# Appendix: Shear strain and the valley minimum in a two-state model at X

## Premises and general statement

The axes $x,y,z$ lie along the cube edges of a silicon-like crystal. The conduction band is followed along [001], at $k_x=k_y=0$, and $k$ is the wave number along $z$ measured from the zone-boundary point X. Spin is omitted. The model rests on three premises.

1. Two states are retained. Without shear they are degenerate at X, and their energy there is the zero of energy.
2. Without shear their bands are parabolas of equal mass $m_l>0$, with minima at $k=\pm k_0$. A wave vector beyond X is equivalent to one near the opposite zone face, so these minima are the two $z$ valleys.
3. A uniform shear couples the two states by a matrix element $D$ that is independent of $k$. Any strain shift common to both states is absorbed in the zero of energy.

The Hamiltonian is then

$$
H(k)=\begin{pmatrix}\dfrac{\hbar^2k^2}{2m_l}+\dfrac{\hbar^2k_0k}{m_l} & D\\ D^* & \dfrac{\hbar^2k^2}{2m_l}-\dfrac{\hbar^2k_0k}{m_l}\end{pmatrix}. \tag{1}
$$

Define the depth $E_0$ of the unstrained minima below the crossing at X, and the dimensionless coupling $\eta$:

$$
E_0=\frac{\hbar^2k_0^2}{2m_l},\qquad \eta=\frac{|D|\,m_l}{\hbar^2k_0^2}=\frac{|D|}{2E_0}. \tag{2}
$$

The general statement is that, for $\eta<1$, the minima of the lower band lie at $\pm k_m$, are lowered by $\Delta E$, and have longitudinal mass $m^*$, where

$$
k_m=k_0\sqrt{1-\eta^2},\qquad \Delta E=\eta^2\,\frac{\hbar^2k_0^2}{2m_l},\qquad m^*=\frac{m_l}{1-\eta^2}. \tag{3}
$$

The mass is defined by $\hbar^2/m^*=d^2E/dk^2$ at the minimum.

## The smallest model

Adding a $k$-independent term to a single parabola changes neither the position of its minimum nor its curvature. Two states are therefore the smallest basis in which such a term can produce Eq. (3).

The two-state problem reduces to a real matrix with one parameter. Write $D=|D|e^{i\varphi}$ and multiply the second basis state by $e^{-i\varphi}$, which makes both off-diagonal elements equal to $|D|$. With $u=k/k_0$, the matrix $h=H/E_0$ becomes

$$
h(u)=\begin{pmatrix}u^2+2u & 2\eta\\ 2\eta & u^2-2u\end{pmatrix}=u^2\,\mathbb 1+2u\,\sigma_z+2\eta\,\sigma_x, \tag{4}
$$

where $\sigma_x$ and $\sigma_z$ are Pauli matrices. The spectrum is thus independent of the phase of $D$, and hence of the sign of the shear.

## Solution in closed form

The characteristic equation is $(\lambda-u^2)^2=4(u^2+\eta^2)$, with roots

$$
\lambda_\pm(u)=u^2\pm2w,\qquad w=\sqrt{u^2+\eta^2}. \tag{5}
$$

At X the two bands are separated by $4\eta E_0=2|D|$. Substituting $u^2=w^2-\eta^2$ in the lower root completes a square:

$$
\lambda_-=(w-1)^2-1-\eta^2. \tag{6}
$$

**Position.** As $u$ runs over the real line, $w$ takes all values $w\ge\eta$. For $\eta<1$ the square in Eq. (6) vanishes at $w=1$, that is, at $u=\pm u_m$ with $u_m=\sqrt{1-\eta^2}$.

**Energy.** At these points $\lambda_-=-1-\eta^2$, compared with $-1$ without shear. The minima fall by $\eta^2E_0$.

**Mass.** With primes denoting derivatives with respect to $u$, Eq. (6) gives

$$
\lambda_-''=2(w')^2+2(w-1)\,w'',\qquad w'=\frac{u}{w},\qquad w''=\frac{\eta^2}{w^3}. \tag{7}
$$

At $w=1$ the second term vanishes, leaving $\lambda_-''=2u_m^2=2(1-\eta^2)$. Since $d^2E/dk^2=\hbar^2\lambda_-''/(2m_l)$, the mass is $m^*=2m_l/\lambda_-''=m_l/(1-\eta^2)$.

These are the three parts of Eq. (3). No expansion in $\eta$ was made, and the passage from Eq. (1) to Eq. (4) was a change of phase and of scale. The one-parameter model therefore proves the statement for every $m_l$, $k_0$ and complex $D$ with $\eta<1$.

**The condition on $\eta$.** At X, where $w=\eta$, the lower band lies $(1-\eta)^2E_0$ above the minima. This barrier closes at $\eta=1$, where the valleys merge and $\lambda_-=-2+u^4/4+\dots$ has zero curvature. For $\eta>1$ the value $w=1$ is out of reach, and the square is smallest at $u=0$. There is then a single minimum at X, with energy $-|D|$, and Eq. (7) gives it the mass $m_l\,\eta/(\eta-1)$.

**A rational case.** For $\eta=3/5$ the minimum lies at $u_m=4/5$, where

$$
h=\frac1{25}\begin{pmatrix}56&30\\30&-24\end{pmatrix}.
$$

The eigenvalues are $-34/25$ and $66/25$. The lower one is $9/25=\eta^2$ below the unstrained value $-1$, and the curvature $\lambda_-''=32/25$ gives $m^*=(25/16)\,m_l$.

## Eigenvectors and perturbation theory

Put $\eta=\sin\theta$ with $0\le\theta<\pi/2$, so that $u_m=\cos\theta$. The lower eigenvectors $\chi_R$ at $+u_m$ and $\chi_L$ at $-u_m$, and the upper eigenvector $\xi$ at $+u_m$, are

$$
\chi_R=\begin{pmatrix}\sin\frac\theta2\\ -\cos\frac\theta2\end{pmatrix},\qquad
\chi_L=\begin{pmatrix}\cos\frac\theta2\\ -\sin\frac\theta2\end{pmatrix},\qquad
\xi=\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\end{pmatrix}. \tag{8}
$$

Because $w=1$ at the minimum, the band separation there is $\lambda_+-\lambda_-=4$, or $4E_0$, for every $\eta<1$.

The effective-mass sum rule for a nondegenerate band gives a second route to the mass. Here $h'=2u\,\mathbb 1+2\sigma_z$, $h''=2\cdot\mathbb 1$ and $\xi^\dagger\sigma_z\chi_R=\sin\theta$, so

$$
\lambda_-''=\chi_R^\dagger h''\chi_R-\frac{2\,|\xi^\dagger h'\chi_R|^2}{\lambda_+-\lambda_-}=2-\frac{2(2\eta)^2}{4}=2(1-\eta^2), \tag{9}
$$

in agreement with Eq. (7). The mass increases because shear creates an interband velocity matrix element while the band separation at the minimum stays fixed.

Second-order perturbation theory in $D$ at the unstrained minimum gives the shift $-|D|^2/(4E_0)=-\eta^2E_0$, which already equals the full shift in Eq. (3). The reason follows from Eq. (6) at $u=1$:

$$
\lambda_-(1)=-1-\eta^2+\left(\sqrt{1+\eta^2}-1\right)^2. \tag{10}
$$

The last term contains all orders beyond the second at fixed $k=k_0$. Moving the minimum from $k_0$ to $k_m$ removes this term.

## Numbers for a dot under a gate edge

Consider a model of a Si/SiGe dot in which a gate edge produces a shear $\varepsilon_{xy}$ of 0.01 %, taken as uniform over the dot. Here $\varepsilon_{xy}$ is the tensor component, half the engineering shear, and the coupling is taken to be linear, $D=\Xi\,\varepsilon_{xy}$. The assumed parameters are $m_l$ = 0.9 electron masses, $k_0$ = 1.7 nm⁻¹ and $\Xi$ = 14 eV. The results below belong to this model.

Equation (2) gives $E_0$ = 122 meV, and the shear gives $|D|$ = 1.40 meV and $\eta$ = 0.00572. The valleys would merge at $\varepsilon_{xy}=2E_0/\Xi$ = 1.75 %. A second shear of 1 %, for which $\eta$ = 0.572, serves to compare the model with Eq. (3) at stronger coupling.

In the numerical columns of the table, the minimum is located as the positive root of $\lambda_-'=0$. The energy comes from diagonalising Eq. (4) there, and the mass from a central second difference of its lower eigenvalue with a step of 0.002 in $u$.

| Quantity | Dot, numerical | Dot, Eq. (3) | Second shear, numerical | Second shear, Eq. (3) |
|---|---|---|---|---|
| $1-k_m/k_0$ | 1.64 × 10⁻⁵ | 1.64 × 10⁻⁵ | 0.180 | 0.180 |
| $\Delta E$ (meV) | 0.00401 | 0.00401 | 40.1 | 40.1 |
| $m^*/m_l-1$ | 3.27 × 10⁻⁵ | 3.27 × 10⁻⁵ | 0.487 | 0.487 |

In the dot each minimum moves toward X by 2.78 × 10⁻⁵ nm⁻¹. The gap opened at X is $2|D|$ = 2.80 meV, which is $4/\eta$ = 699 times the lowering of the minima. All three changes in the table begin at second order in the shear. Since $\lambda_-$ is even in $u$, the two valleys fall equally and remain degenerate.

The minimum of the lower band deepens and slides toward X as the shear grows, until the band is flat there at $\eta=1$. The plot shows $E=E_0\lambda_-$ for $k\ge0$, with $E_0$ = 122 meV held fixed, without shear, at the second shear ($\eta$ = 0.572) and at the merging shear of 1.75 %. The vertical line marks $k_m/k_0$ = 0.820 from Eq. (3) for the second shear, where the band lies 40.1 meV below the unstrained minimum.

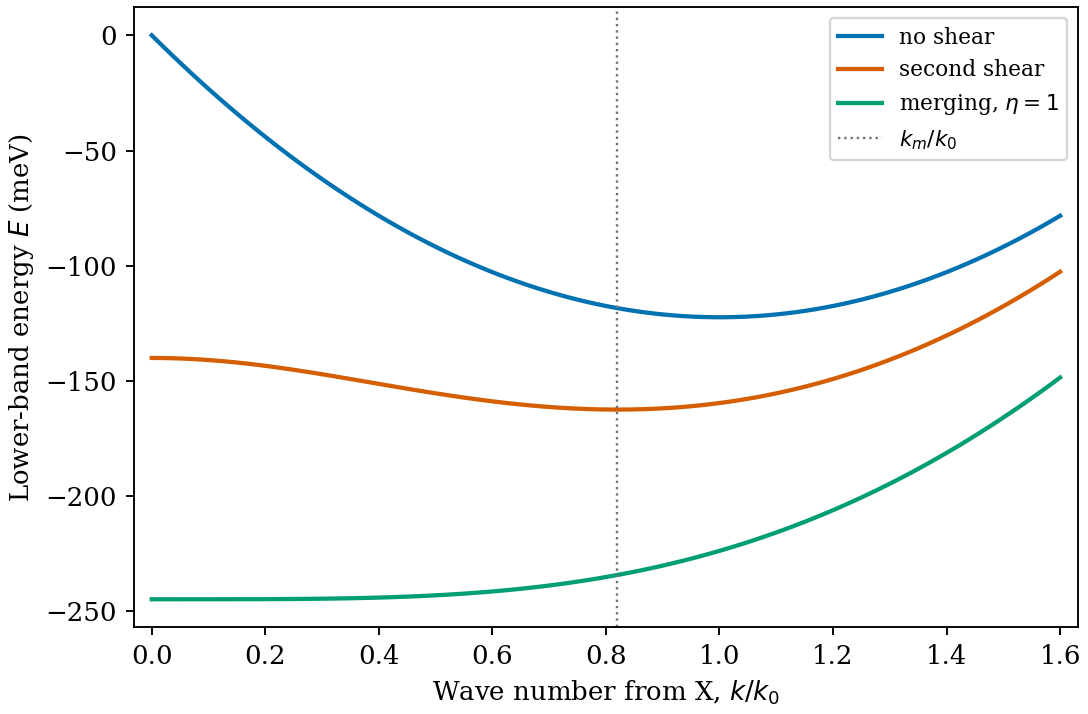

The overlap of the two valley eigenvectors is of first order: Eq. (8) gives $\chi_L^\dagger\chi_R=\sin\theta=\eta$. Let $V(z)$ be a potential that acts as the identity on the two basis states. Between the valley states $\psi_R=e^{ik_mz}\chi_R/\sqrt L$ and $\psi_L=e^{-ik_mz}\chi_L/\sqrt L$, normalised on a length $L$, its matrix element is

$$
\langle\psi_L|V|\psi_R\rangle=\frac{\eta}{L}\int_0^L V(z)\,e^{2ik_mz}\,dz. \tag{11}
$$

In the model dot, such a potential therefore couples the valleys with 0.00572 times its Fourier component at $2k_m$, and this coupling vanishes when the shear is removed.